## How much does a parabolic band distort the gate barrier over a thin low-mass well?

**Question.** I have a 7 nm In$_{0.7}$Ga$_{0.3}$As well under ZrO$_2$. For a flat, hard-wall well of width $w$ with one filled subband at low temperature, I get the barrier from the Fermi level to the oxide conduction band as

$$\Phi_0=\Delta E_c-\frac{\pi^2\hbar^2}{2mw^2}-\frac{\pi\hbar^2 n}{m}.$$

This uses a parabolic band. Where exactly does that matter, and what is the first correction if I drop it?

---

**Answer.** The assumption enters when wavevector is converted to energy. Dropping it raises the barrier.

**Conventions.** Energies $E$ are measured from the channel's bulk conduction-band edge, and $\Delta E_c$ runs from there to the oxide's conduction-band edge. The sheet density is $n$, the band-edge mass is $m$, and the band has one isotropic valley with twofold spin degeneracy. The temperature is taken to zero.

### Where parabolicity enters

The envelope vanishes at both faces, so the lowest subband has $k_z=\pi/w$. Filling an in-plane disc of radius $k_F$ gives

$$n=2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{2\pi}.$$

Neither step uses the dispersion. At the Fermi level the total wavevector therefore obeys

$$K^2=\frac{\pi^2}{w^2}+2\pi n .$$

Parabolicity now turns $K$ into the energy

$$\varepsilon=\frac{\hbar^2K^2}{2m}=\frac{\pi^2\hbar^2}{2mw^2}+\frac{\pi\hbar^2n}{m},$$

and $\Phi_0=\Delta E_c-\varepsilon$ follows.

### The first correction

Replace the parabola by the one-band dispersion

$$E(1+\alpha E)=\frac{\hbar^2K^2}{2m},\qquad \alpha>0,$$

keeping the same walls, $m$, $n$ and $\Delta E_c$. The Fermi energy then satisfies

$$E_F=\varepsilon-\alpha E_F^2 .$$

To first order in $\alpha$, $E_F^2$ on the right may be replaced by $\varepsilon^2$. Since $\Phi=\Delta E_c-E_F$,

$$\boxed{\Phi\simeq\Phi_0+\alpha\varepsilon^2=\Phi_0+\frac{\alpha\hbar^4}{4m^2}\left(\frac{\pi^2}{w^2}+2\pi n\right)^2}$$

The square contains a cross term, so confinement and filling do not correct the barrier independently.

The quadratic can also be solved in full:

$$E_F=\frac{2\varepsilon}{1+\sqrt{1+4\alpha\varepsilon}} .$$

The full shift is $\Phi-\Phi_0=\alpha E_F^2$. Because $E_F<\varepsilon$, the first correction overestimates it.

### Size in your well

Take $n=$ 10¹² cm$^{-2}$ and a model well with assumed parameters $m=$ 0.04 $m_e$, $\alpha=$ 1.2 eV$^{-1}$ and $\Delta E_c=$ 2.0 eV. The second subband stays empty while $k_F^2<3\pi^2/w^2$, that is, for $n$ below 9.62 × 10¹² cm$^{-2}$, so the one-subband premise holds.

The parabolic Fermi energy is $\varepsilon=$ 252 meV, made up of 192 meV from confinement and 59.8 meV from filling.

| Treatment | Shift (meV) | Barrier (eV) |
|---|---:|---:|
| Parabolic | 0 | 1.748 |
| First correction | 76.0 | 1.824 |
| Full quadratic | 49.2 | 1.798 |

The first correction is 30.2 % of $\varepsilon$ and 1.55 times the full shift. For these parameters, use the full root for the barrier; the first correction gives the sign and an upper bound on the shift.

The barrier shift $\Phi-\Phi_0$ is plotted against the well width $w$ for both treatments, with $n=$ 10¹² cm$^{-2}$, $m=$ 0.04 $m_e$ and $\alpha=$ 1.2 eV$^{-1}$ held fixed. Both shifts grow as the well narrows, but the first correction climbs faster and pulls away from the full root.

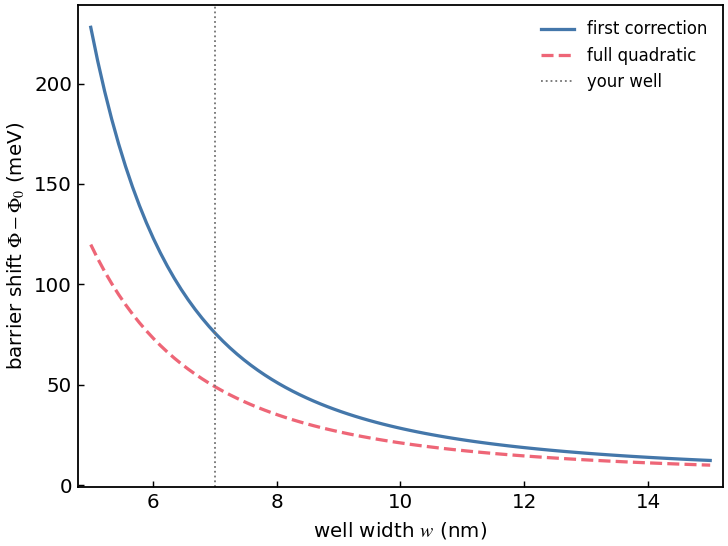

